Hi Mehmet,

You asked how slowly the model pump must be driven if the chance of an electron staying excited is to be below one in a thousand. Of the four cycle lengths I ran, take 19.7 fs. The curves follow one electron in a two-band chain without interactions or relaxation, at the wave vector where the gap is smallest (2.4 eV at its narrowest). The drive starts and stops smoothly. Please read each curve twice, at its highest point and at the right edge.

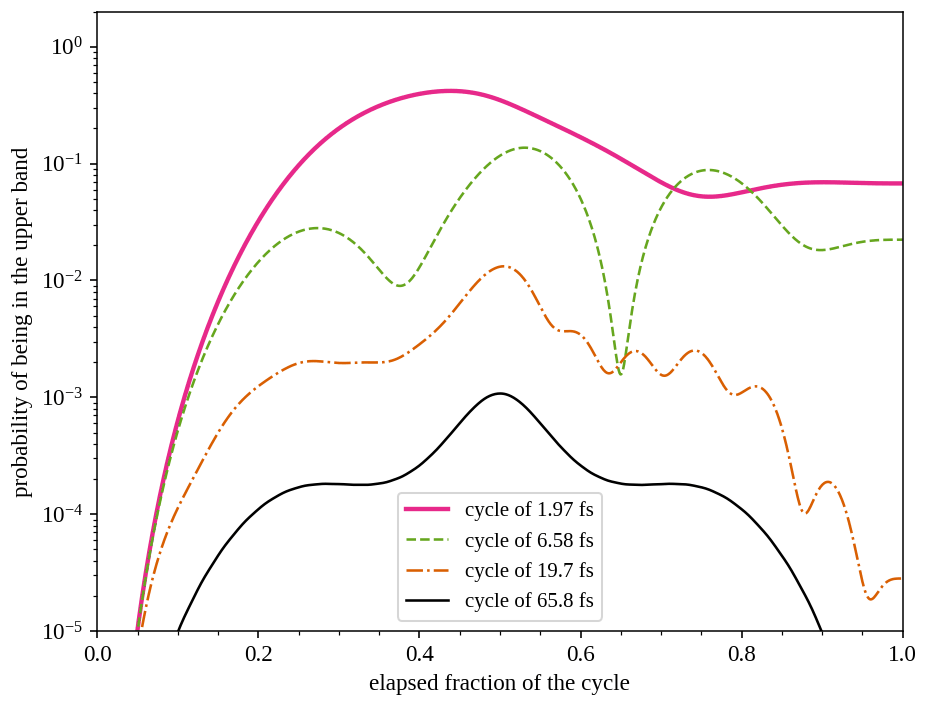

The right edge answers your question. The green dashed curve ends well above your limit, while the orange one ends below it with more than a factor of ten to spare.

The humps near mid-cycle are another matter. From orange to black the peak drops only about twelvefold, for a cycle 3.3 times longer. That is close to $3.3^2 \approx 11$, as expected when the upper-band amplitude is proportional to the driving speed. This part comes and goes with the drive: the black curve climbs to about $10^{-3}$ and then leaves the frame at the bottom before the cycle ends.

I wouldn't try to drive the hump away, because this small admixture, taken over all wave vectors, carries the pumped current. A slower cycle makes the current weaker but lets it flow for longer, so the charge per cycle stays the same.

So the scale is:

- **At 1.97 and 6.58 fs:** the leftover excitation is about 7% and 2%, far above your limit.
- **At 19.7 fs:** the leftover is negligible for you, but the mid-cycle admixture still peaks at about one percent.
- **If you need the admixture below $10^{-4}$ at all times:** the square law puts the cycle at roughly 220 fs.

Before you quote a total for the whole band, let me run the other wave vectors too.

Best,
Ingrid